# More exchanges, less travel

**Claim:** the more often a vacancy changes places with a tagged atom, the farther it carries that atom.

Take a single vacancy that starts beside the atom and hops at random, with total rate $\Gamma$, through an otherwise full, unbounded lattice of spacing $a$. All atoms exchange equally easily. The exact random-walk results let a chain and a square lattice be compared after the same mean number of hops, $\Gamma t$. Choose $\Gamma t=100$ and start in panel (c).

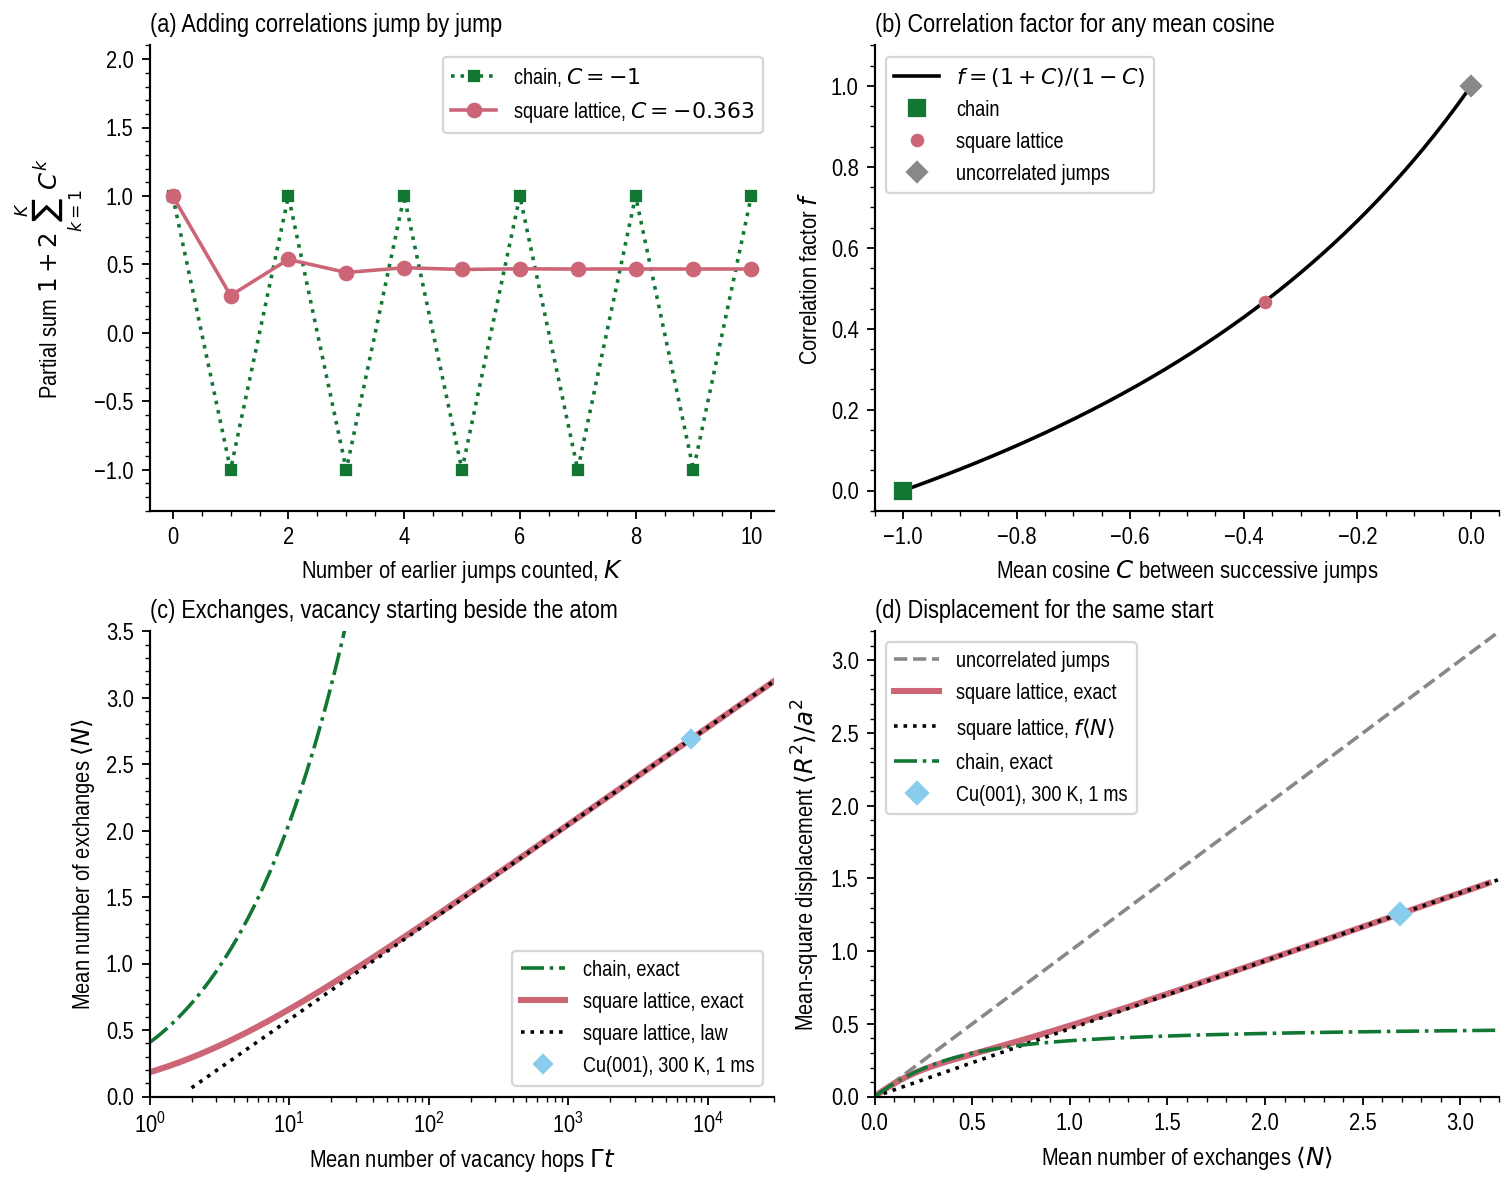

## Where the claim fails

By 100 hops the chain has long since left the top of panel (c), with more than 3.5 exchanges. The square lattice has had far fewer. Carry its value of $\langle N\rangle$ across to the salmon curve in panel (d): the mean-square displacement there is already above the level at which the green chain curve flattens out.

On the chain, the vacancy can return only from the side on which it left, so each jump cancels the one before. The atom alternates between two sites, and $\langle R^2\rangle$ cannot pass $a^2/2$. On the square lattice the vacancy can walk around the atom. Reversal is then only partial, and a fraction $f=1/(\pi-1)\approx0.467$ of the uncorrelated displacement survives at long times.

Frequent return and effective transport are thus separate properties: panel (c) shows the first, and the slope in panel (d) the second.

## Using the law on a slower surface

Where the dotted and salmon lines merge in panel (c), each factor of $e$ in hop number adds $1/\pi$ exchanges. Multiplying by $f$ gives

$$\Delta\langle R^2\rangle=\frac{a^2}{\pi(\pi-1)}\,\Delta\ln(\Gamma t)\approx0.149\,a^2\,\Delta\ln(\Gamma t).$$

An Arrhenius rate makes $\ln\Gamma$ linear in the migration barrier $E$. At fixed time, temperature and attempt frequency, the exponential sensitivity of the hop rate therefore becomes a linear one in the displacement: every extra $k_BT$ of barrier costs $0.149\,a^2$.

The blue diamond marks a vacancy in the top layer of Cu(001), with a rough typical barrier of 0.40 eV. Suppose the barrier were 0.45 eV. At 300 K, $k_BT=0.02585$ eV, so

$$\Delta\langle R^2\rangle\approx-0.149\,a^2\times\frac{0.05}{0.02585}\approx-0.29\,a^2.$$

The vacancy hops about seven times less often, yet the atom loses only about a quarter of its mean-square displacement.

The same answer can be found graphically. Slide the diamond down the line in panel (c) to $\Gamma t\approx1100$, read $\langle N\rangle$, and find that abscissa on the salmon curve in panel (d). The new point should lie $0.29\,a^2$ below the old one.

The shortcut holds while the vacancy has neither reached a terrace edge nor been outdone by other vacancies, and only if both the old and the new $\Gamma t$ lie on the merged part of the line.